# The strongly contracted NEVPT2 energy

Second-order $n$-electron valence state perturbation theory (NEVPT2) starts from a wavefunction that mixes all electron configurations within a chosen set of orbitals. It then adds the energy of the excitations that reach outside that set. The strongly contracted form uses one correction function for each pattern of outside orbitals. Each function contributes a squared coupling divided by an excitation energy, and both are expectation values in the starting wavefunction.

## 1. Premises and notation

**Hamiltonian.** The nuclei are fixed, and their constant repulsion is dropped. The electrons are nonrelativistic and occupy a finite set of real, orthonormal spatial orbitals $\phi_p$. The operator $\hat E_{pq}=\sum_\omega a^\dagger_{p\omega}a_{q\omega}$ moves an electron of either spin $\omega$ from orbital $q$ to orbital $p$, so $\hat E_{pp}$ counts the electrons in $p$. Then

$$H=\sum_{pq}h_{pq}\hat E_{pq}+\frac12\sum_{pqp'q'}(pq|p'q')\left(\hat E_{pq}\hat E_{p'q'}-\delta_{qp'}\hat E_{pq'}\right).\tag{1}$$

Here $h_{pq}$ contains the kinetic energy and the nuclear attraction, and $(pq|p'q')$ is the Coulomb energy between the charge distributions $\phi_p\phi_q$ and $\phi_{p'}\phi_{q'}$.

**Orbital sets.** The orbitals are divided into three sets:

- core orbitals $i,j$, doubly occupied in the reference;
- active orbitals $t,u,v,w$, which share a fixed number of electrons in the reference;
- virtual orbitals $r,s$, empty in the reference.

Core and virtual orbitals together are called *external*. The Slater determinants with a full core and empty virtual orbitals span the complete active space (CAS).

**Reference.** The reference $|0\rangle$ is a real, normalised eigenvector of $H$ within the CAS. With $P_{\rm CAS}$ the projector onto that space,

$$P_{\rm CAS}H|0\rangle=E_0|0\rangle .\tag{2}$$

**Canonical orbitals.** Define the one-electron matrix that includes the field of the core, and the Fock matrix that also includes the mean field of the active electrons:

$$h^{\rm eff}_{pq}=h_{pq}+\sum_j\left[2(pq|jj)-(pj|jq)\right],$$

$$f_{pq}=h^{\rm eff}_{pq}+\sum_{tu}\langle0|\hat E_{tu}|0\rangle\left[(pq|tu)-\tfrac12(pt|uq)\right].$$

Mixing core orbitals among themselves, or virtual orbitals among themselves, leaves $|0\rangle$ unchanged. We use this freedom to make the core block and the virtual block of $f$ diagonal. The diagonal elements are the orbital energies $\varepsilon_i$ and $\varepsilon_r$.

## 2. A model Hamiltonian for the reference

Perturbation theory needs an operator that has $|0\rangle$ as an eigenvector in the whole many-electron space. Inside the CAS, the core operators in (1) act on filled orbitals and give numbers, while terms that remove a virtual electron give zero. There $H$ reduces to $E_{\rm core}+H_{\rm act}$, with

$$E_{\rm core}=\sum_i\left(h_{ii}+h^{\rm eff}_{ii}\right),$$

$$H_{\rm act}=\sum_{tu}h^{\rm eff}_{tu}\hat E_{tu}+\frac12\sum_{tuvw}(tu|vw)\left(\hat E_{tu}\hat E_{vw}-\delta_{uv}\hat E_{tw}\right).$$

$H_{\rm act}$ contains no external operator and so cannot lead out of the CAS. Equation (2) therefore becomes $H_{\rm act}|0\rangle=E_{\rm act}|0\rangle$, with $E_0=E_{\rm core}+E_{\rm act}$.

The Dyall Hamiltonian keeps this full interaction among the active electrons and gives each external electron its orbital energy:

$$H^{D}=E_{\rm core}+H_{\rm ext}+H_{\rm act},\qquad H_{\rm ext}=\sum_i\varepsilon_i(\hat E_{ii}-2)+\sum_r\varepsilon_r\hat E_{rr}.\tag{3}$$

Since $H_{\rm ext}|0\rangle=0$, we have $H^D|0\rangle=E_0|0\rangle$. In addition, $H^D$ conserves the occupation of every external orbital.

## 3. One perturber per set of external labels

Sort the determinants outside the CAS by their external occupations. A label $l$ lists the core orbitals that have lost an electron (holes) and the virtual orbitals that have gained one (particles). It refers to spatial orbitals, ignores their order, and may contain an orbital twice. With $n_h$ holes and $n_p$ particles, the number of active electrons changes by

$$k=n_h-n_p .$$

Let $P_{l,k}$ project onto all determinants with label $l$. Different labels mean different occupations, so these projectors are mutually orthogonal.

Each term of (1) moves at most two electrons. In $H|0\rangle$, therefore, $n_h$ and $n_p$ are each 0, 1 or 2. Of the nine combinations one is the CAS itself, which leaves eight classes. A term of $H$ has at most four creation and annihilation operators, so at most $m=4-n_h-n_p$ of them are active.

| Holes | Particles | $k$ | $m$ |
|---|---|---|---|
| $i,j$ | $r,s$ | 0 | 0 |
| $i,j$ | $r$ | +1 | 1 |
| $i$ | $r,s$ | −1 | 1 |
| $i,j$ | none | +2 | 2 |
| none | $r,s$ | −2 | 2 |
| $i$ | $r$ | 0 | 2 |
| $i$ | none | +1 | 3 |
| none | $r$ | −1 | 3 |

We add one premise: the operator $\Omega=H^D-E_0$ is positive definite on each of these subspaces. Every such excitation then costs energy in the model Hamiltonian.

Strong contraction keeps a single vector from each subspace, the *perturber*

$$|l,k\rangle=P_{l,k}H|0\rangle=V_{l,k}|0\rangle .\tag{4}$$

The operator $V_{l,k}$ is the sum of those terms of (1) that change the external occupations by the pattern $l$. The perturber is not normalised. Its squared norm is

$$N_{l,k}=\langle l,k|l,k\rangle=\langle0|V_{l,k}^\dagger V_{l,k}|0\rangle .\tag{5}$$

Perturbers with zero norm are omitted. Adding up all the projections of $H|0\rangle$ and using (2) gives

$$H|0\rangle=E_0|0\rangle+\sum_{l,k}|l,k\rangle .\tag{6}$$

The perturbers are orthogonal to each other and to $|0\rangle$, so (6) implies

$$\langle0|H|l,k\rangle=N_{l,k}.\tag{7}$$

The normalised perturber thus couples to the reference with strength $\sqrt{N_{l,k}}$. Any vector orthogonal to the reference and to all perturbers has zero coupling to the reference.

## 4. The second-order energy

Assign to each perturber its mean energy in the Dyall Hamiltonian,

$$E_{l,k}=\frac{\langle l,k|H^D|l,k\rangle}{N_{l,k}} .$$

Let $Q$ project onto everything orthogonal to the reference and the perturbers. The zeroth-order Hamiltonian is defined as

$$H_0=E_0|0\rangle\langle0|+\sum_{l,k}E_{l,k}\frac{|l,k\rangle\langle l,k|}{N_{l,k}}+QH^DQ .$$

By construction, the reference and all perturbers are eigenvectors of $H_0$.

Now apply Rayleigh–Schrödinger perturbation theory to $H_0+\lambda(H-H_0)$. Expand the state as $|0\rangle+\lambda|\Psi^{(1)}\rangle+\dots$, with all corrections orthogonal to $|0\rangle$, and collect powers of $\lambda$. The first-order energy is $\langle0|H-H_0|0\rangle=0$. With (6), the first-order equation reads

$$(H_0-E_0)|\Psi^{(1)}\rangle=-(H-H_0)|0\rangle=-\sum_{l,k}|l,k\rangle .$$

The right side is a sum of eigenvectors of $H_0$, so the equation is solved term by term:

$$|\Psi^{(1)}\rangle=-\sum_{l,k}\frac{|l,k\rangle}{D_{l,k}},\qquad D_{l,k}=E_{l,k}-E_0 .$$

Each $D_{l,k}$ is a mean value of $\Omega$ and is therefore positive. Projecting the second-order equation onto $\langle0|$ and using (7) gives

$$E^{(2)}=\langle0|H|\Psi^{(1)}\rangle=-\sum_{l,k}\frac{N_{l,k}}{D_{l,k}} .\tag{8}$$

## 5. The denominator as a commutator

Write $V$ for $V_{l,k}$. Because $H^D|0\rangle=E_0|0\rangle$,

$$(H^D-E_0)V|0\rangle=[H^D,V]|0\rangle=[H_{\rm ext},V]|0\rangle+[H_{\rm act},V]|0\rangle .$$

Every term of $V$ changes the occupation of an external orbital $p$ by the same amount $\Delta n_p$, which means $[\hat E_{pp},V]=\Delta n_pV$. Summing with the orbital energies in (3) gives

$$[H_{\rm ext},V]=\Delta\varepsilon_lV,\qquad \Delta\varepsilon_l=\sum_{r\in l}\varepsilon_r-\sum_{i\in l}\varepsilon_i ,$$

where a repeated orbital counts twice. Multiply the first equation of this section from the left by $\langle0|V^\dagger$ and divide by $N_{l,k}$. The result is $D_{l,k}=\Delta\varepsilon_l+a_{l,k}$, and (8) becomes the **strongly contracted NEVPT2 energy**:

$$\boxed{E^{(2)}=-\sum_{l,k}\frac{N_{l,k}}{\Delta\varepsilon_l+a_{l,k}},\qquad a_{l,k}=\frac{\langle0|V_{l,k}^\dagger[H_{\rm act},V_{l,k}]|0\rangle}{N_{l,k}}}\tag{9}$$

The total energy through second order is $E_0+E^{(2)}$. Equation (9) holds for the Hamiltonian (1), a reference obeying (2), canonical external orbitals and positive $\Omega$.

The term $\Delta\varepsilon_l$ is the cost of creating the external holes and particles. The term $a_{l,k}$ is the mean change of the active-space energy, including the addition or removal of electrons.

No excited state of the active space has to be found in order to evaluate (9). The external operators act on filled or empty orbitals and give numbers. What remains are reference expectation values of active operators, and those with $n$ creation and $n$ annihilation operators form the $n$-particle density matrix.

The norm contains at most $2m$ active operators. In the commutator, the products in which no pair of operators is contracted cancel, so at most $4+m-2=m+2$ active operators survive. The numerator of $a_{l,k}$ then contains at most $2m+2$. Since $m\le3$, active density matrices up to the four-particle one suffice.

## 6. The class with two holes and two particles

For $l=(ij,rs)$ with $i\le j$ and $r\le s$, put $X=(ri|sj)$ and $Y=(rj|si)$. Collecting the terms of (1) gives

$$V=\gamma_{ij}\gamma_{rs}\left(X\hat E_{ri}\hat E_{sj}+Y\hat E_{rj}\hat E_{si}\right),\qquad\gamma_{pq}=1-\tfrac12\delta_{pq}.$$

The factors $\gamma$ prevent double counting when two indices coincide. This operator contains no active index. It commutes with $H_{\rm act}$, so $a_{l,0}=0$.

For the norm we need an overlap. If $r\ne s$ and the orbitals $p,q,p',q'$ are doubly occupied in $|0\rangle$, then

$$\langle0|(\hat E_{rp}\hat E_{sq})^\dagger\hat E_{rp'}\hat E_{sq'}|0\rangle=4\delta_{pp'}\delta_{qq'}-2\delta_{pq'}\delta_{qp'} .\tag{10}$$

To see this, note that the spins placed in $r$ and $s$ must agree between bra and ket. The holes can then match directly, for all four spin pairs. They can also match crosswise, for the two pairs of equal spin, with a minus sign from exchanging two fermions.

For distinct indices, (10) gives $N=4(X^2+Y^2-XY)$. If one index pair coincides, $X=Y$ and the perturber consists of two determinants with coefficients $\pm X$, so $N=2X^2$. If both pairs coincide there is one determinant and $N=X^2$. All cases are covered by

$$N=4\gamma_{ij}\gamma_{rs}\left(X^2+Y^2-XY\right).$$

The four orderings of distinct indices in $X(2X-Y)$ add up to $2X(2X-Y)+2Y(2Y-X)$, which equals this norm. Coinciding indices have fewer orderings, as counted by the factors $\gamma$. With unrestricted sums, the class therefore contributes

$$E^{(2)}_{ijrs}=-\sum_{ijrs}\frac{(ri|sj)\left[2(ri|sj)-(rj|si)\right]}{\varepsilon_r+\varepsilon_s-\varepsilon_i-\varepsilon_j}.\tag{11}$$

This is the closed-shell second-order Møller–Plesset (MP2) expression, restricted to external orbitals and evaluated with the orbital energies of $f$. The other $k=0$ class, with one hole and one particle, contains active operators, so this argument does not apply to it.

## 7. Rotations among degenerate external orbitals

If several core orbitals, or several virtual orbitals, have the same energy, every orthogonal mixture of them is also canonical. Such a rotation leaves $H$, $|0\rangle$ and $H^D$ unchanged. It does change the individual projectors $P_{l,k}$.

Call a *family* $F$ the set of labels that turn into one another when orbitals are replaced by degenerate partners. All its members share $\Delta\varepsilon_l$ and $k$, so we drop the index $k$. The sum of their projectors fixes the total occupation of each degenerate set, and this total is unaffected by the rotation. Hence the vector $|\chi\rangle=\sum_{l\in F}|l\rangle$ is invariant. Since $\Omega$ does not connect different labels, two sums are invariant as well:

$$N_F=\langle\chi|\chi\rangle=\sum_{l\in F}N_l,\qquad M_F=\langle\chi|\Omega|\chi\rangle=\sum_{l\in F}N_lD_l .$$

Define the mean denominator $\bar D=M_F/N_F$ and use the algebraic identity

$$\frac1{D_l}=\frac1{\bar D}-\frac{D_l-\bar D}{\bar D^2}+\frac{(D_l-\bar D)^2}{\bar D^2D_l}.$$

Multiply by $-N_l$ and sum over the family. The middle term vanishes by the definition of $\bar D$, which leaves

$$E_F=-\frac{N_F}{\bar D}-\frac1{\bar D^2}\sum_{l\in F}\frac{N_l(D_l-\bar D)^2}{D_l}.\tag{12}$$

The first term is invariant. The second measures the spread of the $a_l$ within the family, and it can change under the rotation. In the class of (11) all $a_l$ are zero, so that class is invariant.

The second term of (12) is never positive, which gives an upper bound on $E_F$. A lower bound follows from the Cauchy–Schwarz inequality for positive $\Omega$, namely $N_l^2\le\langle l|\Omega|l\rangle\langle l|\Omega^{-1}|l\rangle$. This says $N_l/D_l\le\langle l|\Omega^{-1}|l\rangle$, and summing gives

$$E_{\rm unc}\equiv-\langle\chi|\Omega^{-1}|\chi\rangle\;\le\;E_F\;\le\;-\frac{N_F}{\bar D}.\tag{13}$$

$E_{\rm unc}$ is the uncontracted second-order energy of the family, obtained when $H^D$ itself serves as the zeroth-order Hamiltonian. Both bounds are invariant.

## 8. Illustration: rotating a virtual π pair of N₂

### The model

Take a model of N₂ with its axis along $z$. The core consists of $\sigma$ orbitals, which are unchanged by rotations about the axis. The active space is one $\pi_u$ pair $x,y$ holding four electrons, so the reference is a single closed-shell determinant. The virtual space consists of two canonical $\pi_g$ pairs, $(r_x,r_y)$ and $(s_x,s_y)$, with different energies $\varepsilon_r$ and $\varepsilon_s$. Rotate the second pair by an angle $\theta$:

$$s_x'=s_x\cos\theta+s_y\sin\theta,\qquad s_y'=-s_x\sin\theta+s_y\cos\theta .$$

Turning all $\pi$ orbitals through a common angle is a symmetry operation of the molecule. A label that involves just one virtual pair therefore gives a contribution independent of that pair's orientation.

Labels with one orbital from each pair occur in three classes. The class with two holes is invariant by Section 7. The class with one hole vanishes, because its integrals contain one $\sigma$ and three $\pi$ orbitals and change sign under a half turn. The whole dependence of $E^{(2)}$ on $\theta$ thus lies in one family of four labels with $k=-2$. For each of them,

$$V=\sum_{tu}g_{tu}\hat E_{rt}\hat E_{su},\qquad g_{tu}=(rt|su).$$

### Integrals

A $\pi$ orbital pointing in the direction $\alpha$ varies with the azimuth $\varphi$ as $\cos(\varphi-\alpha)$. A product of two such orbitals varies as $\cos\alpha_{12}+\cos(2\varphi-\alpha_1-\alpha_2)$, where $\alpha_{12}=\alpha_1-\alpha_2$. The Coulomb interaction is axially symmetric, so it couples the constant parts to each other and the $2\varphi$ parts to each other. With two constants $G_0$ and $G_2$,

$$(12|34)=G_0\cos\alpha_{12}\cos\alpha_{34}+G_2\cos(\alpha_1+\alpha_2-\alpha_3-\alpha_4).$$

For the integrals $g_{tu}$, write $A=G_0-G_2$ and $B=G_2$. For four active orbitals, the corresponding constants are $J=(xx|yy)$ and $\kappa=(xy|xy)$, and the formula gives $(xx|xx)=J+2\kappa$.

Let $r$ point along $x$ and let $s$ make the angle $\beta$ with it. Then $g_{xx}=(A+2B)\cos\beta$, $g_{xy}=A\sin\beta$, $g_{yx}=B\sin\beta$ and $g_{yy}=B\cos\beta$. This matrix splits into three parts:

$$g=\frac{A+3B}{2}\cos\beta\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac{A+B}{2}\begin{pmatrix}\cos\beta&\sin\beta\\\sin\beta&-\cos\beta\end{pmatrix}+\frac{A-B}{2}\sin\beta\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

### Norms and denominators

A symmetric part of $g$ removes a singlet pair from the filled active shell, and the antisymmetric part removes a triplet pair. In the order written, the three parts leave the two remaining active electrons in the states $^1\Sigma_g^+$, $^1\Delta_g$ and $^3\Sigma_g^-$. We abbreviate these as $\Sigma$, $\Delta$ and $T$.

By (10), the three parts are orthogonal. The squared norm of a symmetric part is twice the sum of its squared entries, and that of the antisymmetric part is six times that sum. Hence

$$N(\beta)=W_\Sigma\cos^2\beta+W_\Delta+W_T\sin^2\beta ,$$

$$W_\Sigma=(A+3B)^2,\qquad W_\Delta=(A+B)^2,\qquad W_T=3(A-B)^2 .$$

For the energies, write $h_\pi=h^{\rm eff}_{xx}$. The configurations $x^2$ and $y^2$ each have the energy $2h_\pi+J+2\kappa$ and are coupled by $\kappa$. Their sum ($\Sigma$) lies at $2h_\pi+J+3\kappa$ and their difference ($\Delta$) at $2h_\pi+J+\kappa$. The configuration $xy$ gives the second $\Delta$ component at $2h_\pi+J+\kappa$ and the triplet at $2h_\pi+J-\kappa$.

The filled shell has $E_{\rm act}=4h_\pi+6J+2\kappa$, and its orbital energy is $\varepsilon_\pi=f_{xx}=h_\pi+3J+\kappa$. Subtracting $E_{\rm act}$ and adding $\Delta\varepsilon=\varepsilon_r+\varepsilon_s$ gives the eigenvalues of $\Omega$:

$$D_T=\Delta\varepsilon-2\varepsilon_\pi+J-\kappa,\qquad D_\Delta=D_T+2\kappa,\qquad D_\Sigma=D_T+4\kappa .$$

The expectation value of $\Omega$ in the unnormalised perturber is therefore

$$M(\beta)=W_\Sigma D_\Sigma\cos^2\beta+W_\Delta D_\Delta+W_TD_T\sin^2\beta .$$

In (9), this perturber has $a(\beta)=M(\beta)/N(\beta)-\Delta\varepsilon$ and contributes $-N(\beta)^2/M(\beta)$.

### Dependence on the angle

Write $N(\beta)=N_++N_-\cos2\beta$ and $M(\beta)=M_++M_-\cos2\beta$, where

$$N_+=W_\Delta+\tfrac12(W_\Sigma+W_T),\qquad N_-=\tfrac12(W_\Sigma-W_T),$$

$$M_+=W_\Delta D_\Delta+\tfrac12(W_\Sigma D_\Sigma+W_TD_T),\qquad M_-=\tfrac12(W_\Sigma D_\Sigma-W_TD_T).$$

The labels $(r_x,s_x')$ and $(r_y,s_y')$ have $\beta=\theta$. The other two have $\beta=\theta\pm\pi/2$, which reverses the sign of $\cos2\beta$. Adding the four contributions over a common denominator gives

$$E_F(\theta)=-\frac{4N_+^2}{M_+}-\frac{4\,(N_-M_+-N_+M_-)^2\cos^22\theta}{M_+\left(M_+^2-M_-^2\cos^22\theta\right)}.\tag{14}$$

This is (12) for the model, with $N_F=4N_+$ and $\bar D=M_+/N_+$. The energy has period $\pi/2$. Since $M_+>|M_-|$, it is lowest at $\theta=0$ and highest at $\theta=\pi/4$, where the four denominators are equal. For $\kappa=0$ the three active states are degenerate, so $N_-M_+=N_+M_-$ and the angle drops out.

The uncontracted energy gives each active state its own denominator. Over the four labels, the factors $\cos^2\beta$ and $\sin^2\beta$ each add up to 2, so for every $\theta$

$$E_{\rm unc}=-\frac{2W_\Sigma}{D_\Sigma}-\frac{4W_\Delta}{D_\Delta}-\frac{2W_T}{D_T}.$$

### Numbers

All of the following parameters are assumed, and the results belong to the model:

- orbital energies $\varepsilon_\pi$ = −16 eV, $\varepsilon_r$ = 5 eV and $\varepsilon_s$ = 20 eV;
- active integrals $J$ = 15 eV and $\kappa$ = 0.7 eV;
- coupling integrals $A$ = 1 eV and $B$ = 0.1 eV.

They give $D_T$ = 71.3 eV, $D_\Delta$ = 72.7 eV and $D_\Sigma$ = 74.1 eV, all positive as required. The weights are $W_\Sigma$ = 1.69 eV², $W_\Delta$ = 1.21 eV² and $W_T$ = 2.43 eV².

| $\theta$ | $a(\theta)$ in eV | $a(\theta+\pi/2)$ in eV | $E_F$ in meV | $E_F(\theta)-E_F(\pi/4)$ in meV |
|---|---|---|---|---|
| 0 | 48.516 | 46.765 | -180.3362 | -0.0258 |
| $\pi/12$ | 48.371 | 46.860 | -180.3297 | -0.0193 |
| $\pi/6$ | 48.000 | 47.133 | -180.3168 | -0.0064 |
| $\pi/4$ | 47.542 | 47.542 | -180.3104 | 0 |

At every angle the total squared norm is $N_F$ = 13.08 eV² and the mean denominator is $\bar D$ = 72.54 eV. The uncontracted energy, -180.3517 meV, lies below all four entries, and the entry at $\pi/4$ equals the upper bound in (13).

The energy touches this upper bound once in each period, but even at its minima it stays 0.0155 meV above the uncontracted value. The figure shows (14) from $\theta=0$ to $\pi/2$ for the parameters listed above, together with the two invariant bounds of (13), all measured from $E_F(\pi/4)$.

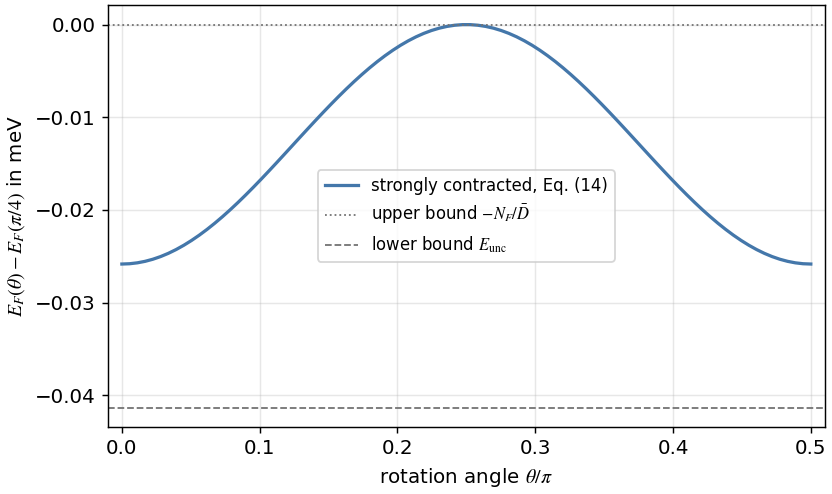

Between $\theta=0$ and $\theta=\pi/4$ the energy rises by 0.0258 meV, a fraction 1.4 × 10⁻⁴ of the magnitude of this family's contribution. The reference, the orbital energies and the space spanned by the virtual orbitals are the same throughout. To fix the strongly contracted energy of this model, the relative orientation of the two degenerate pairs must be specified as well.